The T0 line and the ceiling on partitionless supersaturation

A crystal grows without partitioning when it takes over the composition of the melt at its interface. The nine problems on this page find the temperature T0 below which a melt can freeze in this way, convert it into a ceiling on the solute content of the crystal, and evaluate that ceiling for a model of tin in germanium.

Premises and notation

The alloy consists of a host A and a solute B, and C is the mole fraction of B. Two phases are considered: the liquid (L) and a crystal (S) with B on host sites. The interface between them is planar, the pressure is constant, and the crystal carries no elastic energy. T is the interface temperature, the same on both sides. T_m is the melting temperature of the pure host. The undercooling ΔT = T_m − T is counted from T_m throughout and is taken positive. R is the gas constant.

Each phase φ (L or S) is given the molar Gibbs energy

G_φ = (1 − C) g_Aφ + C g_Bφ + RT[(1 − C) ln(1 − C) + C ln C],   (1)

with reference energies g_Aφ and g_Bφ that are independent of C. Their differences between the phases define two pure numbers,

a = (g_AL − g_AS)/(RT),   b = (g_BS − g_BL)/(RT).   (2)

A positive a means that the host has the lower reference energy in the crystal. A positive b means that the solute has the lower reference energy in the liquid. We take b to be a positive constant. The molar enthalpy of melting of the host, ΔH, and its entropy of melting, ΔH/T_m, are also taken constant. Then g_AL − g_AS = ΔH(1 − T/T_m), and

a = (ΔH/R)(1/T − 1/T_m).   (3)

Equations (1) to (3) are called the full model below. The compositions on the two sides of the interface are C_S and C_L, and k = C_S/C_L is the partition coefficient. A subscript e marks equilibrium values.

The dilute limit means first order in ΔT/T_m, in a and in the concentrations of both phases, at fixed b. In this limit (3) becomes

a = ΔT/θ,   with θ = R T_m²/ΔH.   (4)

Problem 1. The equilibrium phase lines

Find the chemical potentials that follow from (1). Obtain k_e, the liquidus and the solidus, and show that both lines are straight in the dilute limit.

Solution. In a binary phase μ_A = G − C ∂G/∂C and μ_B = G + (1 − C) ∂G/∂C. Equation (1) gives ∂G/∂C = g_B − g_A + RT ln[C/(1 − C)], so that

μ_Aφ = g_Aφ + RT ln(1 − C),   μ_Bφ = g_Bφ + RT ln C.   (5)

The host thus follows Raoult's law and the solute Henry's law. Let Δμ be the chemical potential in the crystal minus that in the liquid. With (2),

Δμ_A/(RT) = −a + ln[(1 − C_S)/(1 − C_L)],
Δμ_B/(RT) = b + ln(C_S/C_L).   (6)

In equilibrium both differences vanish. The solute condition gives

k_e = exp(−b),   or   b = ln(1/k_e),   (7)

so a positive b corresponds to k_e < 1. The host condition reads 1 − k_e C_Le = exp(a)(1 − C_Le). Solving it gives the liquidus and the solidus of the full model:

C_Le = [exp(a) − 1]/[exp(a) − k_e],   C_Se = k_e C_Le.   (8)

To first order in a, C_Le = a/(1 − k_e), so the premise of a dilute liquid requires a ≪ 1 − k_e. Inserting (4) gives the straight lines

C_Le = ΔT/|m_e|,   C_Se = k_e ΔT/|m_e|,   |m_e| = θ(1 − k_e).   (9)

Here m_e = dT/dC_Le is the liquidus slope, which is negative. The solidus slope is m_e/k_e.

Problem 2. The condition for growth

A crystal of composition C_S grows from a liquid whose composition at the interface is C_L. There is no diffusion in the crystal, and the interface is in a steady state, so it accumulates neither matter nor energy. Find the change of Gibbs energy per mole crystallised and state what the second law requires of it.

Solution. Under these premises the net transfer across the interface is the material built into the crystal. One mole of crystal takes 1 − C_S moles of host and C_S moles of solute out of the liquid. The change of Gibbs energy is therefore

ΔG = (1 − C_S) Δμ_A + C_S Δμ_B.   (10)

At constant temperature and pressure the entropy produced by this transfer is −ΔG/T. The second law requires ΔG ≤ 0, with equality in the reversible limit. This is a condition on the weighted sum: one of the two terms may be positive if the other outweighs it.

Insert (6) and collect the logarithms:

ΔG/(RT) = (a + b) C_S − a + Q,   (11)

Q = (1 − C_S) ln[(1 − C_S)/(1 − C_L)] + C_S ln(C_S/C_L).   (12)

The whole dependence on the liquid composition is contained in Q, and Q = 0 when C_L = C_S.

Problem 3. The T0 line

Set C_S = C_L = C. Find the temperature T0 at which ΔG changes sign, first in the full model and then in the dilute limit. Express the dilute result through m_e and k_e.

Solution. With Q = 0, equation (11) becomes

ΔG/(RT) = bC − a(1 − C).   (13)

The same expression follows from (1) for (G_S − G_L)/(RT) at equal composition, because the mixing terms of the two phases cancel. T0 is thus the temperature at which crystal and liquid of the same composition have the same molar Gibbs energy.

The right side of (13) vanishes at a = bC/(1 − C). With (3),

1/T0 = 1/T_m + (R/ΔH) bC/(1 − C).   (14)

Since a rises as T falls, ΔG is negative below T0 and positive above it. Partitionless growth is therefore forbidden above T0.

In the dilute limit the condition is a = bC, and (4) turns it into T_m − T0 = θbC. Now use b = ln(1/k_e) from (7) and θ = |m_e|/(1 − k_e) from (9):

T0 = T_m − |m_0| C,   |m_0| = θb = |m_e| ln(1/k_e)/(1 − k_e).   (15)

The T0 line is straight and starts from T_m, as the liquidus and the solidus do. Its slope m_0 is fixed by the two quantities m_e and k_e that describe the equilibrium diagram.

Problem 4. The ceiling and its ratio to the solidus

Fix the interface temperature. (a) Find the upper limit C_0 on the concentration that can freeze without partitioning, and its ratio F to the solidus concentration at the same temperature. (b) Show that C_0 lies between solidus and liquidus. (c) Find what happens to the chemical potential of each species.

Solution. (a) The right side of (13) equals (a + b)C − a and increases with C. The condition ΔG ≤ 0 therefore means C ≤ C_0, where

C_0 = a/(a + b).   (16)

This is the T0 line read as a concentration at given temperature. In the dilute limit C_0 = a/b, or

C_0 = ΔT/(θb) = (1 − k_e) ΔT/[|m_e| ln(1/k_e)].   (17)

Divide by C_Se from (9). The undercooling and the liquidus slope cancel, leaving

F = C_0/C_Se = (1 − k_e)/[k_e ln(1/k_e)].   (18)

The ceiling and the solidus both grow in proportion to ΔT, and their ratio is set by k_e.

(b) With k_e = exp(−b) the factor can be written as an integral:

F = [exp(b) − 1]/b = ∫₀¹ exp(bs) ds.   (19)

For 0 < s < 1 the integrand lies between 1 and exp(b) = 1/k_e. Hence 1 < F < 1/k_e, which is the statement C_Se < C_0 < C_Le. Since |m_0| = |m_e|/(k_e F), the T0 line is steeper than the liquidus and less steep than the solidus. Equations (7) and (9) also give C_Le − C_Se = ΔT/θ and ln(C_Le/C_Se) = b, so that

C_0 = (C_Le − C_Se)/ln(C_Le/C_Se).

The dilute ceiling is the logarithmic mean of the two equilibrium concentrations.

By (19), F tends to 1 as k_e tends to 1, and it increases without bound as k_e tends to 0. At fixed θ and ΔT, however, the ceiling (17) decreases as k_e falls. The factor becomes large because the solidus decreases faster than the ceiling.

(c) For C_S = C_L, equation (6) gives

Δμ_A = −RTa,   Δμ_B = RTb = RT ln(1/k_e).

The solute gains chemical potential on entering the crystal, and we call such uptake solute trapping. The host loses chemical potential. At C = C_0 the gain of the solute, C_0 RTb per mole of crystal, uses up the whole loss of the host, (1 − C_0) RTa. By (5), the solute in a crystal at the dilute ceiling has a chemical potential higher by RT ln F than in the solidus crystal at the same temperature.

Problem 5. Can partitioning beat the ceiling?

Allow the liquid at the interface to have any composition, for example one enriched by rejected solute. (a) Show that the crystal still cannot exceed C_0. (b) In the dilute limit, find the upper limit on C_S at a given partition coefficient k.

Solution. (a) Differentiate (12) with respect to C_L at fixed C_S:

∂Q/∂C_L = (1 − C_S)/(1 − C_L) − C_S/C_L = (C_L − C_S)/[C_L(1 − C_L)].

The derivative is negative for C_L < C_S and positive for C_L > C_S. Thus Q has its minimum, zero, at C_L = C_S and is positive elsewhere. Using (16), write (11) as

ΔG/(RT) = (a + b)(C_S − C_0) + Q.   (20)

If C_S > C_0, the first term is positive and the second is not negative, so growth is forbidden. In the full model C_0 is therefore the ceiling for a crystal growing at temperature T from a liquid of any composition.

(b) Put C_L = C_S/k. To first order the first term of Q is C_L − C_S = C_S(1/k − 1), and the second term is C_S ln k. The product aC_S in (11) is of second order and drops out. This leaves

ΔG/(RT) = −a + C_S[b + w(k)],   w(k) = 1/k − 1 + ln k.   (21)

The condition ΔG ≤ 0 becomes C_S ≤ C_max(k), with

C_max(k) = ΔT/(θ[b + w(k)]).   (22)

Since dw/dk = (k − 1)/k², the function w falls steadily as k goes from k_e to 1, where it vanishes. At k = k_e we have b + w = (1 − k_e)/k_e, and (22) returns the solidus value of (9). At k = 1 it returns the ceiling (17). The limit on C_S thus rises steadily from C_Se to C_0 as partitioning is suppressed.

Problem 6. An interface moving at finite speed

Adopt two kinetic laws as additional premises:

v = −v_0 ΔG/(RT),   k = (k_e + u)/(1 + u),   u = v/v_D.   (23)

Here v is the interface speed, and v_0 and v_D are constant speeds. The first law lets the whole of ΔG drive the interface. The second takes k from k_e at rest towards 1 for v ≫ v_D. For steady growth into a melt whose composition far from the interface is C, find the interface temperature in the dilute limit. At what speed does it come closest to T0?

Solution. In the steady state the flux of solute and the total flux of atoms are the same through every plane that moves with the interface. Their ratio is C in the distant melt and C_S in the crystal, so C_S = C and C_L = C/k. The dilute limit then requires C/k ≪ 1 and v/v_0 ≪ 1.

Combining (4), (21) and (23) gives ΔT = θ[v/v_0 + Cb + Cw(k)]. Subtract T_m − T0 = θbC:

T0 − T = θ[v/v_0 + C w(k)].   (24)

Both terms are positive at finite speed, so the interface is colder than T0. The first is the undercooling that drives the motion. The second is the cost of the remaining partitioning. By (17), the fraction of the ceiling that the crystal reaches at its own growth temperature is

f = C/C_0 = bC/[bC + v/v_0 + C w(k)],   (25)

and its supersaturation is C/C_Se = fF.

To find the closest approach, use dk/du = (1 − k_e)/(1 + u)² and 1 − k = (1 − k_e)/(1 + u). The chain rule gives

dw/du = −(1 − k_e)²/[(1 + u)(k_e + u)²].

The derivative of (24) with respect to u is θ[v_D/v_0 + C dw/du]. It vanishes when

(1 + u)(k_e + u)² = C (1 − k_e)² v_0/v_D.   (26)

The left side increases steadily from k_e² at u = 0. If the right side exceeds k_e², there is one positive root. The derivative changes there from negative to positive, so at that speed T0 − T is smallest and f is largest.

Problem 7. What the straight lines leave out

Compare the dilute results (15) and (18) with those of the full model.

Solution. Since Rb/ΔH = |m_0|/T_m², equation (14) reads T_m/T0 = 1 + |m_0|C/[T_m(1 − C)]. Solving for the undercooling gives

T_m − T0 = |m_0| C/[1 + (|m_0|/T_m − 1) C].   (27)

The straight line is this result without the second term of the denominator. That term has two parts of opposite sign: |m_0|C/T_m comes from the 1/T in (3), and −C comes from the factor 1 − C in (13).

For the ratio of ceiling to solidus, divide (16) by the solidus in (8):

F_full = a[exp(a) − k_e]/(k_e (a + b)[exp(a) − 1]).   (28)

The quotient F_full/F is a product of three factors, which we expand to first order in a:

b/(a + b) ≈ 1 − a/b,
a/[exp(a) − 1] ≈ 1 − a/2,
[exp(a) − k_e]/(1 − k_e) ≈ 1 + a/(1 − k_e).

Multiplying them gives

F_full/F ≈ 1 + γa,   γ = 1/(1 − k_e) − 1/2 − 1/ln(1/k_e).   (29)

The factor (18) is thus the limit of the full model at small undercooling, and γa is its leading relative correction.

Problem 8. The ceiling for a model of Sn in Ge

Take germanium as the host and tin as the solute, described by the assumed round parameters T_m = 1200 K, ΔH = 36 kJ/mol and k_e = 0.02. All the numbers that follow belong to this model and are not measured properties of Ge–Sn. Concentrations are quoted in atomic percent (at.%).

(a) Find the three slopes and the factor F. (b) Find the solidus, the ceiling and the liquidus at undercoolings of 10, 20 and 30 K, and compare F with the full model. (c) Find T0 for melts with 1 and 5 at.% Sn. (d) Repeat the calculation at ΔT = 20 K for the assumed alternatives k_e = 0.01 and 0.03, with θ unchanged.

Solution. (a) Equations (4) and (7) give θ = 333 K and b = 3.91. From (9) and (15), the magnitudes of the slopes are

liquidus: |m_e| = 3.26 K per at.%,
T0 line: |m_0| = 13.0 K per at.%,
solidus: |m_e|/k_e = 163 K per at.%.

Equation (18) gives F = 12.5. The liquidus concentration exceeds the solidus concentration by 1/k_e = 50, so the ceiling lies at k_e F = 0.251 of the liquidus concentration.

(b) The concentrations below follow from the straight lines (9) and (17). The last column follows from (28), with a taken from (3).

ΔT (K) | C_Se (at.%) | C_0 (at.%) | C_Le (at.%) | F_full
10 | 0.0614 | 0.769 | 3.07 | 12.63
20 | 0.123 | 1.54 | 6.14 | 12.73
30 | 0.184 | 2.31 | 9.20 | 12.83

In the last row a = 0.0925. With γ = 0.265, equation (29) predicts that F_full exceeds F by 2.4 %, and the unexpanded formula (28) gives 2.5 %.

At ΔT = 20 K, partitionless growth raises the chemical potential of the tin by RTb = 38.4 kJ/mol and lowers that of the germanium by RTa = 0.600 kJ/mol. It therefore takes b/a = 64.0 germanium atoms to pay for the trapping of one tin atom. A crystal with this ratio of atoms has the composition (16), which is 1.54 at.%.

(c) For 1 at.% Sn, equation (15) puts T0 at 13.0 K below T_m, that is at 1187.0 K. For 5 at.% the straight line gives an undercooling of 65.1 K, and the full result (27) gives 64.8 K. These differ by less than 1 %, because |m_0|/T_m = 1.08 is close to 1 and the two corrections in (27) nearly cancel. By Problem 5, the model cannot grow a crystal with 5 at.% Sn at an interface warmer than 1135.2 K, whatever the composition of the adjacent liquid.

(d) Equations (9), (17) and (18) give

k_e | C_Se (at.%) | C_0 (at.%) | F
0.01 | 0.0607 | 1.31 | 21.5
0.02 | 0.123 | 1.54 | 12.5
0.03 | 0.186 | 1.71 | 9.22

Across this range the solidus changes by a factor of 3.06 and the ceiling by a factor of 1.31. The ceiling is the less sensitive of the two, since at fixed θ it depends on k_e through the logarithm b. Most of the change in F comes from the solidus.

Problem 9. How much of the ceiling does a moving Ge–Sn interface reach?

Keep the model of Problem 8 with k_e = 0.02, and add the assumed kinetic parameters v_D = 1 m/s and v_0 = 1000 m/s. A melt with 1 at.% Sn freezes in the steady state. Find the distance of the interface temperature from T0 and the supersaturation of the crystal at speeds of 0.5, 2 and 10 m/s. Then find the largest supersaturation that the choice of speed allows.

Solution. Equation (23) gives k, equation (24) gives T0 − T, and equation (25) gives f. The supersaturation fF refers to the solidus at the interface temperature of each row.

v (m/s) | k | C_L (at.%) | T0 − T (K) | f | C/C_Se
0.5 | 0.347 | 2.88 | 2.91 | 0.817 | 10.2
2 | 0.673 | 1.49 | 0.963 | 0.931 | 11.7
10 | 0.911 | 1.10 | 3.34 | 0.796 | 9.97

At the lowest speed the partitioning term Cw is the larger of the two terms in (24). At the highest speed the driving term v/v_0 is the larger. The crystal has the same tin content in all three rows, so the supersaturation changes through the interface temperature, on which the solidus depends.

The right side of (26) is 9.60, which exceeds k_e². Its root corresponds to v = 1.82 m/s, where k = 0.653. At this speed the interface is 0.957 K below T0 and 14.0 K below T_m. The solidus at that temperature is 0.0857 at.% and the ceiling is 1.07 at.%. The crystal with 1 at.% Sn thus reaches 93.2 % of the ceiling. It holds 11.7 times the solidus concentration, against the thermodynamic limit F = (1 − k_e)/[k_e ln(1/k_e)] = 12.5 for this model of Sn in Ge.

Equation (25) converts the two terms of (24) into the supersaturation C/C_Se = fF, which is plotted against the interface speed for 1 at.% Sn, with k_e = 0.02, v_D = 1 m/s and v_0 = 1000 m/s. With only the partitioning term Cw the supersaturation rises towards the limit F as the speed increases, and with only the driving term v/v_0 it falls away from F. With both terms it passes through a broad maximum of 11.7 at v = 1.82 m/s and stays below F at every speed.

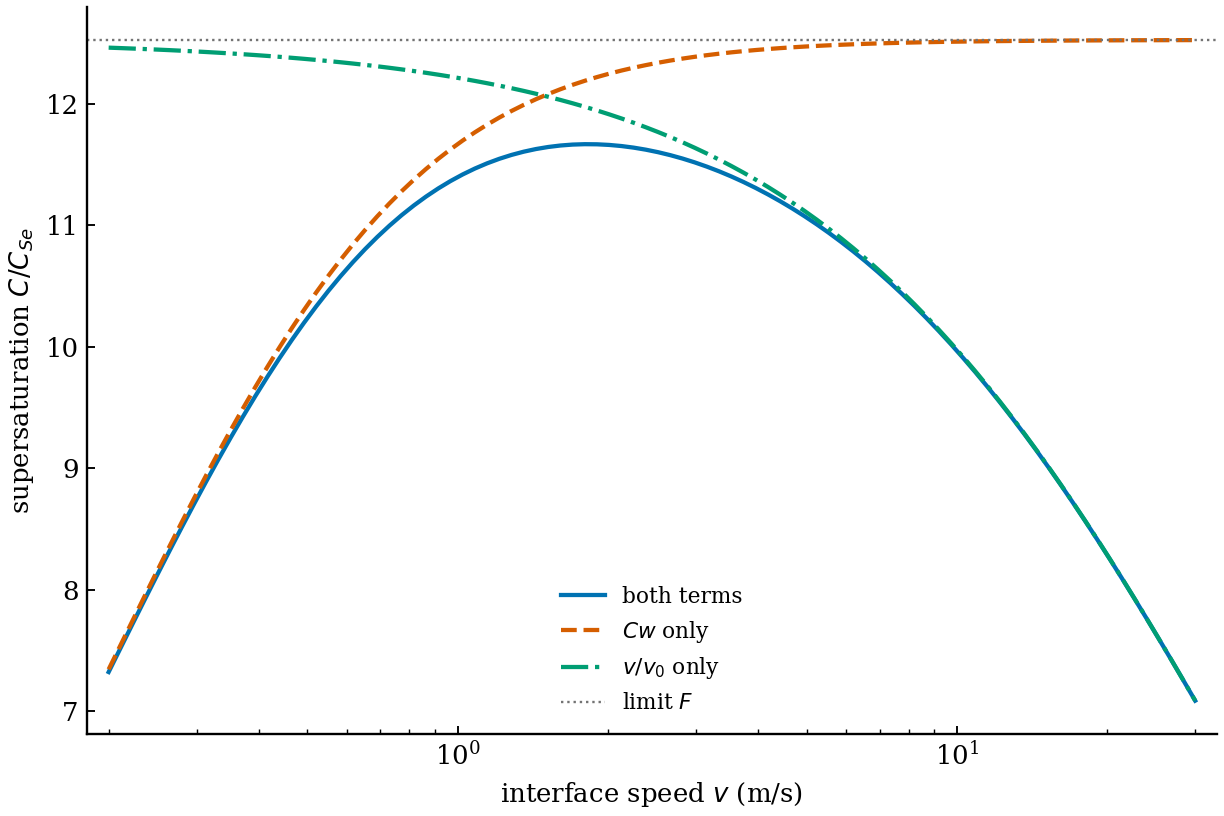

